Sidelobe limit on the transmission of an attenuated contact-hole mask

An attenuated phase-shifting mask surrounds a clear contact hole with a film that transmits a weak wave of opposite sign. Around the image of the hole this wave adds to the negative ring of the diffraction pattern and forms a bright sidelobe. The derivation below finds the largest background transmission that keeps the sidelobe under a chosen fraction of the peak intensity.

1. Premises and conventions

• Illumination is one plane wave on the optical axis, so imaging is fully coherent and amplitudes add before squaring.
• The field is scalar. The lens is free of aberration and in focus. Its pupil is circular, with numerical aperture NA on the wafer side, and passes spatial frequencies f ≤ NA/λ with factor 1 and all others with factor 0.
• The mask is thin: it multiplies the incident amplitude by a local transmission. All lengths are given at wafer scale.
• The hole is a single circle of radius a and transmission 1. The film around it has amplitude transmission t and a phase of π relative to the hole, so its transmission is −t, with 0 ≤ t < 1. Its intensity transmission is T = t².
• Amplitudes are normalised so that a fully clear mask gives amplitude 1 and intensity 1 at the wafer.
• The sidelobe limit is a ratio of intensities: sidelobe/peak ≤ q², with 0 < q < 1.

2. Splitting the mask into two parts

Let C(r) equal 1 inside the hole and 0 outside. The mask transmission is

M(r) = −t + (1 + t) C(r).

Inside the hole this gives −t + 1 + t = 1, and outside it gives −t, as required. The factor 1 + t is the full amplitude step from film to hole.

Imaging is linear in amplitude, so each part can be imaged separately. The constant −t contains the frequency f = 0 alone, which the lens passes unchanged. It therefore appears at the wafer as −t. What remains is the image of C, which is the image of the same hole in an opaque mask.

3. Image of the hole in an opaque mask

The two-dimensional Fourier transform of C is

F(f) = 2π ∫₀ᵃ J₀(2πfr) r dr = a J₁(2πaf)/f,

where the integral follows from d[x J₁(x)]/dx = x J₀(x). The lens cuts this spectrum at NA/λ, and the inverse transform gives the image amplitude

B(r) = 2π ∫₀^(NA/λ) F(f) J₀(2πfr) f df.

Introduce the scaled variables

s = fλ/NA, u = 2πa NA/λ, v = 2πr NA/λ.

Then

B(v) = u ∫₀¹ J₁(us) J₀(vs) ds.

At the centre v = 0 and J₀(0) = 1. Since J₁ = −J₀′, the integral gives the peak amplitude

h = B(0) = 1 − J₀(u).

This h is the coherent peak amplitude of the clear part per unit amplitude step. For u below the first zero of J₀, which is 2.40, it satisfies 0 < h < 1. That range of u is assumed from here on.

For a small hole, J₁(us) = us/2 to leading order in u. With ∫₀¹ s J₀(vs) ds = J₁(v)/v, this gives

B(v) → (u²/2) J₁(v)/v, h → u²/4.

The ratio B(v)/h therefore tends to the Airy amplitude

A(v) = 2J₁(v)/v, with A(0) = 1.

The small-hole premise is now applied to the shape of the image: B(v) = h A(v), while h keeps its value 1 − J₀(u).

4. Depth of the first Airy minimum

The derivative of the Airy amplitude is

A′(v) = −2J₂(v)/v.

J₂ is positive from just above v = 0 up to its first positive zero, v₂ = 5.136. Hence A falls steadily from 1 at the centre to its first minimum at v₂. Write this minimum as −m:

m = −2J₁(v₂)/v₂ = 0.132.

Later rings must not be deeper or higher than this one. To show it, differentiate A′ once more, using J₂′ = J₁ − 2J₂/v:

A″ = −2J₁/v + 6J₂/v² = −A − (3/v)A′.

Now define G = A² + A′². Its derivative is

G′ = 2(A + A″)A′ = −(6/v)A′² ≤ 0.

So G never increases. At v₂ the slope A′ vanishes and G = m². For every v ≥ v₂ it follows that A² ≤ G ≤ m², or |A| ≤ m.

5. Peak and sidelobe of the attenuated mask

Adding the two parts gives the complete image amplitude

E(v) = −t + (1 + t) h A(v).

At the centre,

E(0) = (1 + t)h − t = h − t(1 − h).

Call this P. The background opposes the hole here, and because h < 1, P falls as t grows.

At the first Airy minimum,

E(v₂) = −t − m(1 + t)h.

Both terms are negative, so background and ring reinforce each other. Call the magnitude S:

S = t + m(1 + t)h.

S grows with t.

The point v₂ is also the brightest point outside the central spot when P > 0. The amplitude falls steadily from P through zero, at the first dark ring, to −S at v₂. Beyond v₂, |A| ≤ m gives |E| ≤ t + (1 + t)hm = S. The sidelobe intensity is therefore S².

6. The limit on t

First, the sign of P. If P were zero, the central intensity would vanish while S² stayed positive, and the limit would fail. If P were negative, its magnitude would be t − (1 + t)h, which is smaller than S. The ratio would exceed 1, and the limit would fail again because q < 1. So P > 0 is necessary.

With P > 0, the condition S²/P² ≤ q² is equivalent to S ≤ qP:

t + m(1 + t)h ≤ q[(1 + t)h − t].

Move the terms in t alone to the left and those in (1 + t)h to the right:

t(1 + q) ≤ (1 + t)h(q − m).

Both 1 + t and 1 + q are positive, so dividing by them keeps the direction of the inequality:

t/(1 + t) ≤ h(q − m)/(1 + q), with m = 0.132.

This is the sidelobe limit. It is also sufficient: (q − m)/(1 + q) is less than 1, so the inequality forces t/(1 + t) < h, which is the same as P > 0.

To obtain t itself, write g for the right-hand side. For q ≥ m, g lies between 0 and 1. Since t/(1 + t) increases with t, the limit becomes

t ≤ t_max = g/(1 − g), T ≤ T_max = t_max².

7. Reading the result

At t = 0 the sidelobe ratio is m² = 0.0175, the value set by diffraction from the hole alone. A specification with q < m cannot be met by any t ≥ 0 in this model. At q = m the mask must be opaque, and a larger q leaves room for a transmitting film.

The limit rises with h. A hole with a higher clear-part peak can tolerate more background, because the same t takes a smaller share of its central amplitude.

The radial slope of the amplitude is (1 + t)h A′(v) in the scaled coordinate. At a fixed position its magnitude is 1 + t times that of the opaque mask. The sidelobe limit thus also caps this gain in amplitude slope at the factor 1 + t_max.

8. Numerical illustration

Take an i-line exposure with λ = 365 nm, NA = 0.60, a circular hole of diameter 250 nm and a permitted intensity ratio q² = 0.2.

Step 1: hole size and peak. The radius is a = 125 nm, so

u = 2πa NA/λ = 1.29,
h = 1 − J₀(u) = 0.375.

The value of u lies below the first zero of J₀, as assumed.

Step 2: amplitude ratio. The specification is on intensity, so its square root enters the formula:

q = √0.2 = 0.447.

This exceeds m, so a transmitting film is permitted.

Step 3: transmission limit.

g = h(q − m)/(1 + q) = 0.0817,
t_max = g/(1 − g) = 0.0889,
T_max = t_max² = 0.791 %.

Step 4: check by substitution. At t = t_max, the peak and sidelobe amplitudes have magnitudes

P = (1 + t)h − t = 0.320,
S = t + m(1 + t)h = 0.143.

Their squares are 0.102 and 0.0204 of the clear-field intensity, and the ratio is 0.200, equal to the permitted value. The sidelobe lies at radius

r = v₂λ/(2πNA) = 497 nm

from the centre of the hole.

Step 5: check of the small-hole shape. The integral for B(v) in section 3 holds for the finite hole as well. Its first minimum, evaluated numerically for this u, is −m_f h with m_f = 0.118, compared with m = 0.132 for the Airy shape. The algebra of section 6 applies to this first minimum with m replaced by m_f, and gives a transmission limit of 0.870 %. With the film set to the Airy limit T_max, the first sidelobe of the finite hole has an intensity ratio of 0.184, below the permitted 0.2. For this hole, the small-hole formula therefore errs on the safe side at the first sidelobe.

The plot below shows the small-hole limit T_max against the permitted intensity ratio q² for three hole diameters, with λ = 365 nm and NA = 0.60 held fixed. Each curve rises from almost zero just above q² = m², and at every permitted ratio shown the larger hole tolerates a more transmitting film.

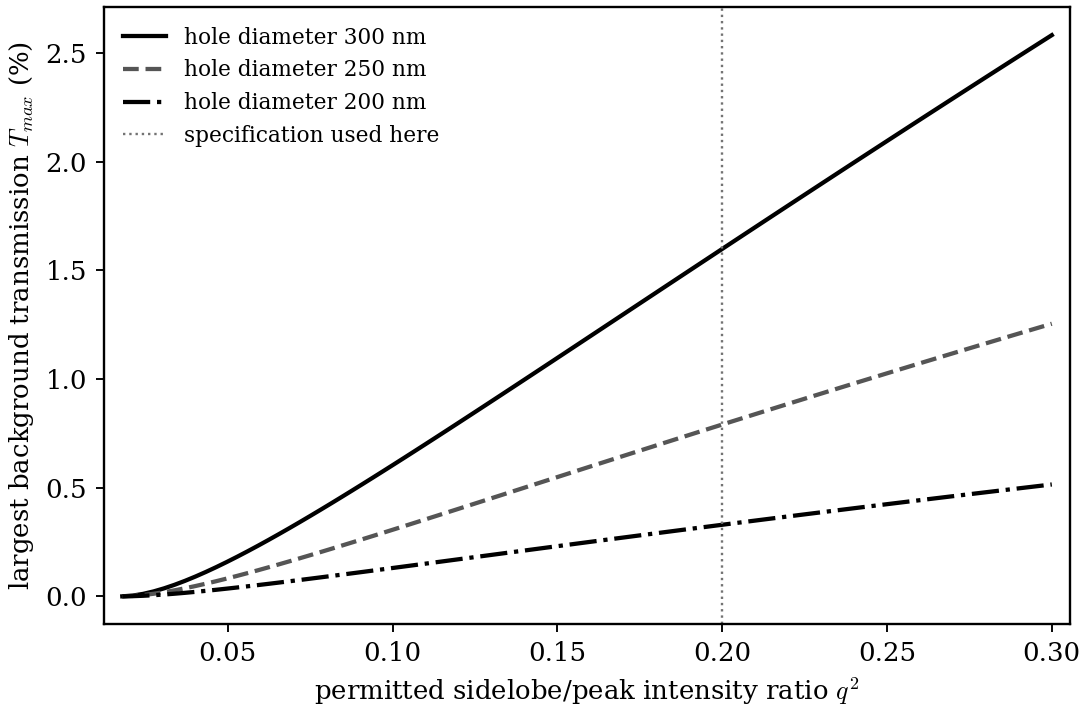

Under the stated coherent premises, the small-hole limit for this contact hole is a background intensity transmission of 0.791 %, or an amplitude transmission of 0.0889.